# Phase error of a mask step from FDTD grid dispersion

## Setting and conventions

- A phase-shift mask has a step of depth $d$ = 385 nm in its transparent substrate. The vacuum wavelength is $\lambda$ = 365 nm.
- The substrate is a model glass for a fused silica plate: lossless, nonmagnetic, with an assumed index $n$ = 1.47. The trench is filled with air, taken as index 1.
- The mask pattern varies in $x$ and $y$, so the Yee grid is three-dimensional. Its cells are cubes of edge $\Delta$ = 10 nm.
- Light travels along the grid axis $z$. Fields vary as $e^{i(kz-\omega t)}$, so a larger wavenumber means a larger phase after the same length.
- $k_0=2\pi/\lambda$ is the vacuum wavenumber. In a medium with wave speed $v$, $k=\omega/v$ is the true wavenumber and $\tilde k$ the one on the grid.
- $N=2\pi/(k\Delta)$ is the number of cells per wavelength in the medium.
- $S=v\,\Delta t/\Delta$ is the local Courant ratio and $S_0=c\,\Delta t/\Delta$ the ratio in air. In the glass $S=S_0/n$.
- The spurious phase of a layer is $\delta=(\tilde k-k)d$. Reflection at the faces, scattering at the edges and the placement of the faces on the grid are left out.

## Axial dispersion relation

For a wave along $z$ with components $E_x$ and $H_y$, the Yee updates in a uniform medium are

$$E_j^{m+1}-E_j^m=-\frac{\Delta t}{\varepsilon\Delta}\left(H_{j+1/2}^{m+1/2}-H_{j-1/2}^{m+1/2}\right),$$

$$H_{j+1/2}^{m+1/2}-H_{j+1/2}^{m-1/2}=-\frac{\Delta t}{\mu\Delta}\left(E_{j+1}^m-E_j^m\right).$$

Subtract the first update at two successive steps and insert the second. With $v^2=1/(\varepsilon\mu)$,

$$E_j^{m+1}-2E_j^m+E_j^{m-1}=S^2\left(E_{j+1}^m-2E_j^m+E_{j-1}^m\right).$$

Insert $E_j^m=e^{i(\tilde k j\Delta-\omega m\Delta t)}$ and use $e^{ia}-2+e^{-ia}=-4\sin^2(a/2)$:

$$\sin\frac{\tilde k\Delta}{2}=\frac1S\,\sin\frac{\omega\Delta t}{2}=\frac1S\,\sin\frac{\pi S}{N}. \tag{1}$$

The last form uses $\omega\Delta t=kv\,\Delta t=Sk\Delta=2\pi S/N$.

## Wrong attempt: its result is false

**Wrong from here to the end of this section.**

1. The spurious phase in the glass follows from (1).
2. The time step is a free parameter of the run. Choose it so that $S=1$ in the glass.
3. Then (1) reads $\sin(\tilde k\Delta/2)=\sin(k\Delta/2)$. For $k\Delta<\pi$ this gives $\tilde k=k$.
4. Hence $\delta_{\text{glass}}=0$.

**Wrong answer:** the glass contributes a spurious phase of 0 degrees, whatever the cell size.

## Symptom: the run blows up

Test the chosen time step on a wave that is not axial. Take first a grid filled with glass, with periodic boundaries.

- For divergence-free fields the discrete curl of the curl equals minus the discrete Laplacian. Each field component then obeys the wave equation with second differences along all three axes.
- For a grid wavevector $(q_x,q_y,q_z)$ and time dependence $g^m$ this gives

$$g-2+\frac1g=-4S^2\sigma,\qquad \sigma=\sin^2\frac{q_x\Delta}{2}+\sin^2\frac{q_y\Delta}{2}+\sin^2\frac{q_z\Delta}{2}. \tag{2}$$

- The field that changes sign from cell to cell along all three axes has $q_x=q_y=q_z=\pi/\Delta$, so $\sigma=3$.
- With $S=1$, (2) becomes $g^2+10g+1=0$. Its roots are $g=-5\pm2\sqrt6$.

One root has modulus $5+2\sqrt6$. The field in this mode changes sign at each step and grows by a factor of 9.90 per step.

Give the growing solution an assumed seed of 10⁻¹⁶ relative to the incident wave. It reaches the amplitude of that wave after 16.1 steps. At $S=1$ the incident wave advances one cell per step and needs 38.5 steps to cross the depth $d$. The growing mode has overtaken it before the phase can be read.

Air in the trench does not cure this. The squared frequencies of the semi-discrete grid, continuous in time, are stationary values of

$$\Lambda=\frac{c^2\sum|CE|^2}{\sum\varepsilon_r|E|^2},$$

where $C$ is the discrete curl and $\varepsilon_r$ the relative permittivity.

- For the alternating field the numerator is $12c^2/\Delta^2$ times $\sum|E|^2$.
- Since $\varepsilon_r\le n^2$ everywhere, the largest $\Lambda$ is at least $12c^2/(n^2\Delta^2)$, the value for glass alone.
- A mode with squared frequency $\Lambda$ obeys $g-2+1/g=-\Lambda\Delta t^2$. Beyond $\Lambda\Delta t^2=4$ the larger $|g|$ rises with $\Lambda$.

The mixed grid therefore grows at least as fast as the glass grid.

## Faulty line

The fault is in line 2: "The time step is a free parameter of the run. Choose it so that $S=1$ in the glass."

- Equation (1) is correct, and line 3 follows from line 2.
- On a one-dimensional grid of uniform glass, $\sigma$ has one term and $S^2\sigma\le1$ at $S=1$. No mode then grows exponentially.
- In three dimensions $\sigma$ reaches 3. The axial wave does not use the other two terms, but the grid carries modes that do.
- The glass is also the wrong medium for setting the time step. With $S=1$ in the glass, $S_0=n$ = 1.47 in air. A uniform air grid would then be unstable even for axial waves, because $S_0^2\sigma=n^2>1$ at $q_z=\pi/\Delta$.

## Mended derivation

### Step 1: the time step

On the periodic cubic grid $\sum|CE|^2\le(12/\Delta^2)\sum|E|^2$. With $\varepsilon_r\ge1$ everywhere,

$$\Lambda\le\frac{12c^2}{\Delta^2}.$$

The equation $g-2+1/g=-\Lambda\Delta t^2$ has $|g|=1$ for $0\le\Lambda\Delta t^2\le4$. A sufficient condition against exponential growth is therefore

$$S_0=\frac{c\,\Delta t}{\Delta}\le\frac1{\sqrt3}. \tag{3}$$

Choose $S_0$ = 0.5, which lies below the bound 0.577. The time step is $\Delta t=S_0\Delta/c$ = 1.67 × 10⁻¹⁷ s. The local ratio in the glass is $S=S_0/n$ = 0.340.

### Step 2: expansion of the wavenumber

Put $u=\pi/N=k\Delta/2$. For small $u$,

$$\frac{\sin Su}{S}=u-\frac{S^2u^3}{6}+\frac{S^4u^5}{120}-\dots$$

Apply $\arcsin w=w+w^3/6+3w^5/40+\dots$ and collect powers of $u$:

- Order $u^3$: $-S^2/6+1/6=(1-S^2)/6$.
- Order $u^5$: $S^4/120-S^2/12+3/40=(1-S^2)(9-S^2)/120$.

Since $\tilde k/k=(\tilde k\Delta/2)/u$,

$$\frac{\tilde k}{k}=1+\frac{\pi^2(1-S^2)}{6N^2}+\frac{\pi^4(1-S^2)(9-S^2)}{120N^4}+\dots \tag{4}$$

For $S<1$ the leading correction is positive. To this order the grid wave is slower than the true wave and gathers too much phase.

### Step 3: spurious phase of one layer

To leading order,

$$\boxed{\;\delta=\frac{\pi^2(1-S^2)}{6N^2}\,kd\;} \tag{5}$$

Here $S$, $N$ and $k$ all belong to the medium of the layer. For index $n$, insert $k=nk_0$, $N=2\pi/(nk_0\Delta)$ and $S=S_0/n$:

$$\delta_{\text{glass}}=nk_0d\,\frac{(k_0\Delta)^2}{24}\,(n^2-S_0^2),\qquad
\delta_{\text{air}}=k_0d\,\frac{(k_0\Delta)^2}{24}\,(1-S_0^2). \tag{6}$$

### Step 4: spurious phase of the step

The step compares light through a length $d$ of glass with light through the same length of air. Its true phase is $\Phi=(n-1)k_0d$. Its spurious phase is the difference of the two layer errors. With

$$n(n^2-S_0^2)-(1-S_0^2)=(n-1)(n^2+n+1-S_0^2)$$

it becomes

$$\delta_{\text{step}}=\Phi\,\frac{(k_0\Delta)^2}{24}\,\left(n^2+n+1-S_0^2\right). \tag{7}$$

## Size of the error

The glass and step values rest on the assumed index of the model glass.

| Quantity | Glass | Air |
|---|---:|---:|
| Cells per wavelength $N$ | 24.8 | 36.5 |
| Local Courant ratio $S$ | 0.340 | 0.5 |
| Fractional wavenumber error, percent | 0.236 | 0.0926 |
| True phase $kd$, rad | 9.74 | 6.63 |
| Spurious phase $\delta$, degrees | 1.32 | 0.352 |

- **Glass layer.** The wrong attempt gave 0 degrees. The mended value is 1.32 degrees, and the whole of it was missed.
- **Step.** The true phase is 178 degrees. The grid adds 0.965 degrees, or 0.541 percent.
- **Check without expansion.** Solving (1) numerically in both media gives 1.33 degrees for the glass and 0.974 degrees for the step.
- **Next order.** By (4), the second correction divided by the first is $(9-S^2)\pi^2/(20N^2)$. In the glass this is 0.711 percent.

## What the time step can and cannot do

Equations (6) and (7) give the errors over the range allowed by (3), in degrees:

| $S_0$ | Glass | Air | Step |
|---|---:|---:|---:|
| $\to0$ | 1.49 | 0.469 | 1.02 |
| 0.5 | 1.32 | 0.352 | 0.965 |
| $1/\sqrt3$ | 1.26 | 0.313 | 0.947 |

- A larger time step lowers all three errors, because $S_0^2$ enters with a minus sign.
- At the stability bound the glass error is the fraction $1-1/(3n^2)$ of its value for $\Delta t\to0$. For $n\ge1$ this is at least $2/3$.
- For the step the fraction is $1-1/[3(n^2+n+1)]$. For $n\ge1$ this is at least $8/9$.

So no time step allowed by (3) removes the leading axial error in the glass.

The glass error reaches zero only at $S_0=n$, the choice of the wrong attempt, far beyond the bound $1/\sqrt3$; the step error stays positive over the whole range shown. The curves are the leading-order errors (6) and (7) against $S_0$, with $\Delta$ = 10 nm, $d$ = 385 nm, $\lambda$ = 365 nm and the assumed index $n$ = 1.47 held fixed. To the right of the bound they only continue the formulas and do not describe usable runs.

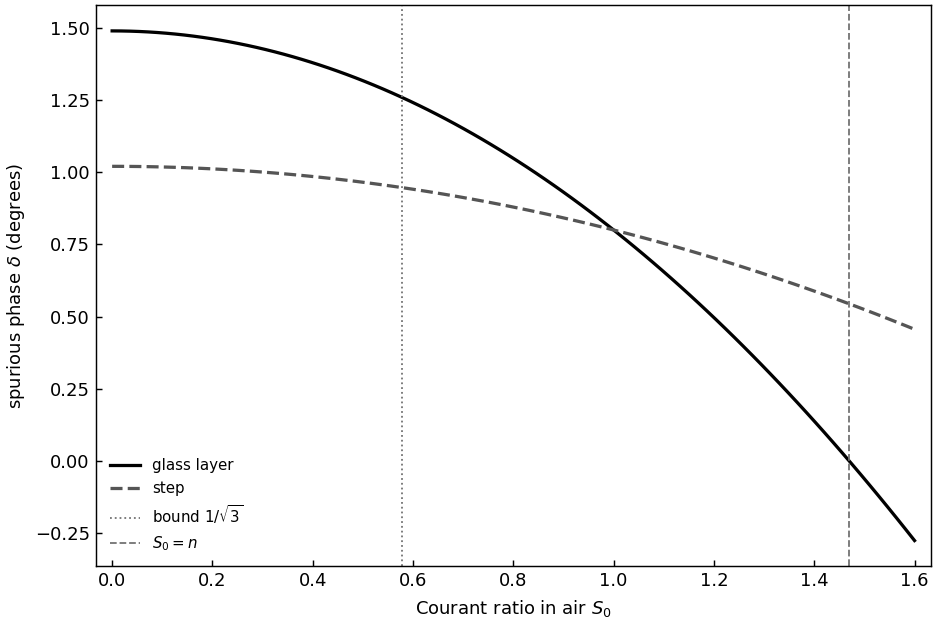

The cancellation sought in the wrong attempt does occur in three dimensions, but along another direction. Take uniform air at $S_0=1/\sqrt3$ and a wave along the body diagonal, with $q_x=q_y=q_z=q/\sqrt3$. Equation (2) with $g=e^{-i\omega\Delta t}$ gives

$$\sin^2\frac{\omega\Delta t}{2}=\frac13\cdot3\sin^2\frac{q\Delta}{2\sqrt3}.$$

Since $\omega\Delta t=k_0\Delta/\sqrt3$, the solution is $q=k_0$ for $k_0\Delta<\sqrt3\,\pi$. The axial wave in the same run keeps the error in the last row of the table.

## What the cell size does

At fixed $S_0$, (7) scales as $\Delta^2$. Let the tolerance on the step phase be 0.25 degrees. The largest cell that meets it is

$$\Delta_{\max}=\Delta\sqrt{\frac{\delta_{\text{tol}}}{\delta_{\text{step}}}},$$

which is 5.09 nm. Cells of 5 nm meet the tolerance, with a step error of 0.241 degrees.

For a fixed volume and a fixed simulated time, the number of cells scales as $\Delta^{-3}$ and the number of steps as $\Delta^{-1}$. The number of cell updates rises by a factor of 16.

## Problems

**1. Corrected glass index.** Keep the 10 nm cells and $S_0$ = 0.5. Find the index $n'$ to enter in the glass cells so that the axial wavenumber there is $nk_0$ at the given wavelength.

*Solution.* Put $S=S_0/n'$ and $\tilde k=nk_0$ in (1):

$$n'=S_0\,\frac{\sin(nk_0\Delta/2)}{\sin(S_0k_0\Delta/2)}.$$

This gives $n'$ = 1.4665. Since $n'\ge1$, condition (3) still suffices for stability.

**2. Remaining step error.** The glass cells now carry $n'$ and the air cells are unchanged. What is the spurious phase of the step?

*Solution.* The glass error is zero by construction. The air error enters the difference with a minus sign, so $\delta_{\text{step}}=-\delta_{\text{air}}$, which is −0.352 degrees to leading order. The correction of one medium has changed the sign of the step error.

**3. Wrong medium in the Courant ratio.** A student evaluates (5) for the glass with $S=S_0$ instead of $S=S_0/n$. By what factor is the result wrong?

*Solution.* The factor is $(1-S_0^2)/(1-S_0^2/n^2)$ = 0.848. The student's value is too small, since $n>1$ makes the denominator larger than the numerator.